\section*{Dissolution loss of an oxide into a metal film}

\subsection*{1. Statement and conventions}

An oxide $\mathrm{AO}_n$ lies under a film of metal M. At temperature $T$ and fixed pressure the oxide can dissolve into the metal:
\begin{equation}
\mathrm{AO}_n(\text{solid}) \rightleftharpoons \mathrm{A}(\text{in M}) + n\,\mathrm{O}(\text{in M}).
\label{reaction}
\end{equation}

Conventions:
\begin{itemize}
\item $x_A$ and $x_O$ are numbers of dissolved atoms per atom of M. To first order in the solute content they equal the atomic fractions.
\item $h$ is the thickness of the metal film before dissolution, and $S$ is its area.
\item $V_M$ is the volume per atom of M. $V_{ox}$ is the volume per formula unit $\mathrm{AO}_n$, so one formula unit holds one atom A.
\item $N=Sh/V_M$ is the number of M atoms. It stays fixed.
\item $d$ is the oxide thickness removed, averaged over the area $S$.
\item $k$ is the Boltzmann constant. Energies are per formula unit or per atom.
\end{itemize}

The dilute solution obeys a solubility product
\begin{equation}
x_A\,x_O^{\,n}=K .
\label{product}
\end{equation}
For a film that is free of A and O at the start, exchanges no atoms with the gas and touches enough oxide to saturate, the claim is
\begin{equation}
x_A=\left(\frac{K}{n^n}\right)^{1/(n+1)},\qquad
d=h\,x_A\,\frac{V_{ox}}{V_M}.
\label{claim}
\end{equation}

\textbf{Model for the numbers.} The model has the stoichiometry and geometry of SiO$_2$ under Cu: a dioxide ($n=2$) under a metal film of thickness 100 nm at 900 K. Its parameters are assumed: a standard Gibbs energy of dissolution of 5.0 eV per formula unit, $V_{ox}=$ 0.045 nm$^3$ and $V_M=$ 0.012 nm$^3$. All numbers below belong to this model.

\subsection*{2. Route I: chemical potentials and atom balance}

\textbf{Step 1: condition of equilibrium.} Let $\xi$ formula units pass from the oxide into the metal. At fixed $T$ and pressure,
\begin{equation}
\frac{dG}{d\xi}=\mu_A+n\mu_O-\mu_{ox}.
\label{slope}
\end{equation}
The oxide is a pure solid of fixed composition, so $\mu_{ox}$ does not depend on $\xi$. For dilute solutes Henry's law gives
\begin{equation}
\mu_A=\mu_A^\circ+kT\ln x_A,\qquad
\mu_O=\mu_O^\circ+kT\ln x_O .
\label{henry}
\end{equation}
The standard states are the infinitely dilute solutions, extrapolated to one solute atom per M atom. Define
\begin{equation}
\Delta g^\circ=\mu_A^\circ+n\mu_O^\circ-\mu_{ox}.
\label{dg}
\end{equation}
Setting (\ref{slope}) to zero yields
\begin{equation}
x_A x_O^{\,n}=\exp\!\left(-\frac{\Delta g^\circ}{kT}\right)=K .
\label{massaction}
\end{equation}

\textbf{Step 2: atom balance.} Each dissolved formula unit supplies one A and $n$ O. The film was clean and is closed, hence
\begin{equation}
x_A=\frac{\xi}{N},\qquad x_O=\frac{n\xi}{N}=n x_A .
\label{congruent}
\end{equation}
Insert this in (\ref{massaction}):
\begin{equation}
x_A(nx_A)^n=n^n x_A^{\,n+1}=K
\quad\Longrightarrow\quad
x_A=\left(\frac{K}{n^n}\right)^{1/(n+1)} .
\label{xA}
\end{equation}
The left side rises steadily with $x_A$ from zero, so there is one positive solution.

\textbf{Step 3: the solution is a minimum.} Write $x=\xi/N$ and integrate (\ref{slope}) from the clean film:
\begin{equation}
\frac{G(x)-G(0)}{N}=x\,\Delta g^\circ+kT\left[x\ln x-x+nx\ln(nx)-nx\right].
\label{G}
\end{equation}
The second derivative is $(n+1)kT/x>0$. At the minimum the logarithms cancel $\Delta g^\circ$, which leaves
\begin{equation}
G(x_A)-G(0)=-(n+1)\,N\,kT\,x_A<0 .
\label{gain}
\end{equation}
As $x\to0$ the slope of (\ref{G}) tends to $-\infty$ for any finite $\Delta g^\circ$. A clean film therefore takes up some oxide even when $\Delta g^\circ>0$. No compound of M with A or O enters the argument.

\textbf{Step 4: thickness.} The oxide loses $\xi=Nx_A$ formula units and thus the volume $Nx_AV_{ox}$. Division by the area gives
\begin{equation}
d=\frac{N x_A V_{ox}}{S}=h\,x_A\,\frac{V_{ox}}{V_M}.
\label{d}
\end{equation}
If the oxide was thinner than this $d$, it is used up while $G$ still falls, and the loss equals its whole thickness.

\textbf{Numbers.} For the model, $K=$ 1.00 × 10⁻²⁸, so $x_A=$ 2.93 × 10⁻¹⁰ and $d=$ 1.10 × 10⁻⁷ nm. The film holds 2.44 × 10⁸ dissolved A atoms per cm$^2$. Other assumed values of $\Delta g^\circ$, with the remaining parameters unchanged, give:

\begin{center}
\begin{tabular}{ccc}
$\Delta g^\circ$ (eV) & $x_A$ & $d$ (nm)\\
\hline
2 & 1.16 × 10⁻⁴ & 0.0437\\
3 & 1.58 × 10⁻⁶ & 5.94 × 10⁻⁴\\
4 & 2.15 × 10⁻⁸ & 8.07 × 10⁻⁶\\
5 & 2.93 × 10⁻¹⁰ & 1.10 × 10⁻⁷
\end{tabular}
\end{center}

\textbf{Inversion for a loss limit.} Demand $d\le d_{max}$. From (\ref{d}), $x_A\le d_{max}V_M/(hV_{ox})$. With (\ref{massaction}) and (\ref{xA}) this becomes
\begin{equation}
\Delta g^\circ\ \ge\ kT\left[(n+1)\ln\frac{hV_{ox}}{d_{max}V_M}-n\ln n\right].
\label{limit}
\end{equation}
For $d_{max}=$ 0.1 nm the model requires $\Delta g^\circ\ge$ 1.81 eV. A thicker metal film raises the requirement by $(n+1)kT$ per unit of $\ln h$.

\textbf{Temperature.} The Gibbs--Helmholtz relation at fixed pressure reads $\partial(\Delta g^\circ/T)/\partial(1/T)=\Delta h^\circ$, where $\Delta h^\circ$ is the standard enthalpy of dissolution. Hence
\begin{equation}
\frac{\partial\ln x_A}{\partial(1/kT)}=-\frac{\Delta h^\circ}{n+1}.
\label{temp}
\end{equation}
The divisor $n+1$ comes from the power $x_A^{\,n+1}$ in (\ref{xA}).

\subsection*{3. Route II: counting placements}

This route uses neither chemical potentials nor a law of mass action. It asks how probable each amount of dissolved oxide is.

\textbf{Step 1: weights.} The metal offers $aN$ sites for A and $bN$ separate sites for O, with $a$ and $b$ fixed numbers. A site holds at most one atom. Moving one formula unit from the oxide to chosen sites costs the Gibbs energy $\varepsilon$, whichever free sites are chosen. Placement entropy is excluded from $\varepsilon$, since it is counted separately.

Let the film hold $M_0$ oxygen atoms at the start; they are set to zero later. The probability that $m$ formula units are dissolved is
\begin{equation}
p_m\propto e^{-m\varepsilon/kT}\binom{aN}{m}\binom{bN}{M_0+nm}.
\label{weight}
\end{equation}

\textbf{Step 2: ratio of neighbours.} For integer $n$,
\begin{equation}
\frac{p_{m+1}}{p_m}=e^{-\varepsilon/kT}\,\frac{aN-m}{m+1}\,
\prod_{j=1}^{n}\frac{bN-M_0-nm-j+1}{M_0+nm+j}.
\label{ratio}
\end{equation}
Every factor that contains $m$ falls as $m$ grows. The probability thus has a single peak, located where the ratio passes through 1, or at $m=0$ if the ratio starts below 1.

\textbf{Step 3: large film.} Let $N\to\infty$ at fixed $x=m/N$ and $y=M_0/N$. The ratio tends to
\begin{equation}
r(x)=e^{-\varepsilon/kT}\,\frac{a-x}{x}\left(\frac{b-y-nx}{y+nx}\right)^{n}.
\label{largeN}
\end{equation}
At a fixed distance in $x$ beyond the peak, $r$ is below 1 by a fixed factor. The probability therefore decays at least geometrically in $m$ from there on. The same argument, read towards smaller $m$, holds on the other side. As $N\to\infty$, all the probability gathers at the value of $x$ with $r(x)=1$.

In the dilute limit $x\ll a$ and $y+nx\ll b$, the condition $r=1$ becomes
\begin{equation}
x\,(y+nx)^n=a\,b^n e^{-\varepsilon/kT}.
\label{general}
\end{equation}
Here $x=x_A$ and $y+nx=x_O$. The right side does not depend on $y$. The product $x_Ax_O^{\,n}$ thus has the same value for every initial oxygen content, and this value is the solubility product:
\begin{equation}
K=a\,b^n e^{-\varepsilon/kT}.
\label{Kcount}
\end{equation}

\textbf{Step 4: clean film and thickness.} Set $y=0$. Then $n^nx^{n+1}=K$, which is the first part of (\ref{claim}). Each dissolved formula unit lowers the mean oxide surface by $V_{ox}/S$. The peak lies at $m^*=Nx_A$, so
\begin{equation}
d=m^*\frac{V_{ox}}{S}
=\frac{Sh}{V_M}\,x_A\,\frac{V_{ox}}{S}
=h\,x_A\,\frac{V_{ox}}{V_M}.
\label{d2}
\end{equation}
This is the second part of (\ref{claim}).

\textbf{Initial oxygen.} The left side of (\ref{general}) rises with both $x$ and $y$. At fixed $K$, more initial oxygen means less dissolved A and a smaller $d$. Since $y+nx\ge y$,
\begin{equation}
x_A\le\frac{K}{y^n}.
\label{bound}
\end{equation}
For an assumed initial content $y=$ 1 × 10⁻⁸, the loss in the model is at most 0.00343 times that of the clean film.

How much initial oxygen does it take to suppress the loss? The plot shows $d$ relative to its clean-film value, from (\ref{general}) with $n=2$, $T=$ 900 K and $\Delta g^\circ=$ 5.0 eV, together with the bound (\ref{bound}). The clean-film value and the bound cross where $y$ equals the oxygen content that a clean film would reach, 5.85 × 10⁻¹⁰; there the loss is already down to 0.466 of the clean-film value, and at larger $y$ it approaches the bound.

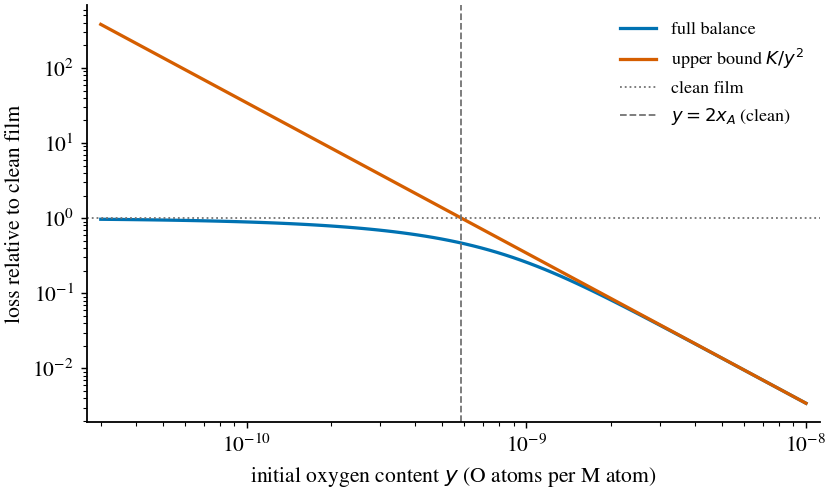

\textbf{Spread.} Near the peak of a dilute, initially clean film with $m^*\gg1$, the logarithm of (\ref{ratio}) is
\begin{equation}
\ln\frac{p_{m+1}}{p_m}\simeq-(n+1)\,\frac{m-m^*}{m^*}.
\label{logratio}
\end{equation}
Summing these steps gives a Gaussian of variance
\begin{equation}
\sigma^2=\frac{m^*}{n+1},\qquad
\frac{\sigma}{m^*}=\frac{1}{\sqrt{(n+1)m^*}} .
\label{variance}
\end{equation}
For a film area of 1 cm$^2$ the relative spread of $d$ in the model is 3.70 × 10⁻⁵.

\textbf{Small contact.} If $m^2\ll aN$ and $(nm)^2\ll bN$ for all $m$ that carry weight, the binomials in (\ref{weight}) reduce to powers over factorials. With $M_0=0$,
\begin{equation}
p_m=\frac{1}{Z}\,\frac{\lambda^m}{m!\,(nm)!},\qquad
Z=\sum_{m\ge0}\frac{\lambda^m}{m!\,(nm)!},\qquad
\lambda=KN^{n+1}.
\label{finite}
\end{equation}
The definition of $m^*$ gives $\lambda=n^n(m^*)^{n+1}$. Stirling's formula at the peak, multiplied by the Gaussian width factor $\sqrt{2\pi\sigma^2}$, yields for large $m^*$
\begin{equation}
\ln Z\simeq(n+1)m^*-\tfrac12\ln m^*+\text{const}.
\label{lnZ}
\end{equation}
The mean follows from $\langle m\rangle=\partial\ln Z/\partial\ln\lambda$, where $\partial m^*/\partial\ln\lambda=m^*/(n+1)$:
\begin{equation}
\langle m\rangle\simeq m^*-\frac{1}{2(n+1)}.
\label{mean}
\end{equation}
The correction is a fixed fraction of one formula unit, so its relative weight vanishes as the area grows.

Take a square contact of side 1000 nm in the model, closed at its edges. The law (\ref{claim}) gives $m^*=$ 2.44. The sum (\ref{finite}) gives a mean of 2.27 formula units and a probability of 0.00630 that none is dissolved. At this size the loss is discrete and fluctuates, and its mean lies below the value given by (\ref{claim}).

\subsection*{4. What each route assumes}

\textbf{Both routes} assume:
\begin{itemize}
\item Equilibrium at one temperature and pressure, with uniform solute content throughout the metal.
\item A closed film: A and O neither leave through the free surface nor enter from the gas.
\item Congruent dissolution: the oxide keeps its composition, and A and O enter the metal in the ratio $1:n$.
\item A dilute solution, in which dissolved atoms do not bind to one another.
\item No new phase: neither a compound of M nor a separate phase of A forms.
\item Enough oxide to saturate the metal.
\item Fixed $V_{ox}$ and $V_M$, and an oxide energy unaffected by stress or curvature produced by the loss.
\end{itemize}
The clean initial state is a further premise of (\ref{claim}). Equation (\ref{general}) replaces it when the film starts with oxygen.

\textbf{Route I} assumes in addition:
\begin{itemize}
\item Henry's law (\ref{henry}) for both solutes. It needs no picture of the sites they occupy.
\item A film large enough for $\xi$ to be treated as continuous. Fluctuations are absent from the result.
\end{itemize}
The exponent $n$ may be any positive number. An oxide $\mathrm{A}_2\mathrm{O}_3$ is covered by $n=3/2$, with $V_{ox}$ taken per atom A.

\textbf{Route II} assumes in addition:
\begin{itemize}
\item Fixed numbers of separate, equivalent sites for A and for O, with at most one atom on each.
\item One energy $\varepsilon$ for all placements. Henry's law is not put in; the dilute counting replaces it.
\item Integer $n$ in the product (\ref{ratio}).
\item $N\to\infty$ for the sharp value of $d$. The finite sum (\ref{finite}) drops this premise and keeps the dilute one.
\end{itemize}

The two routes join through the constant $K$. Comparing (\ref{massaction}) with (\ref{Kcount}) gives
\begin{equation}
\Delta g^\circ=\varepsilon-kT\ln a-n\,kT\ln b .
\label{join}
\end{equation}
The site numbers that Route II counts are thus contained in the standard Gibbs energy of Route I. Once $K$ is given, neither $a$ nor $b$ appears in the thickness loss.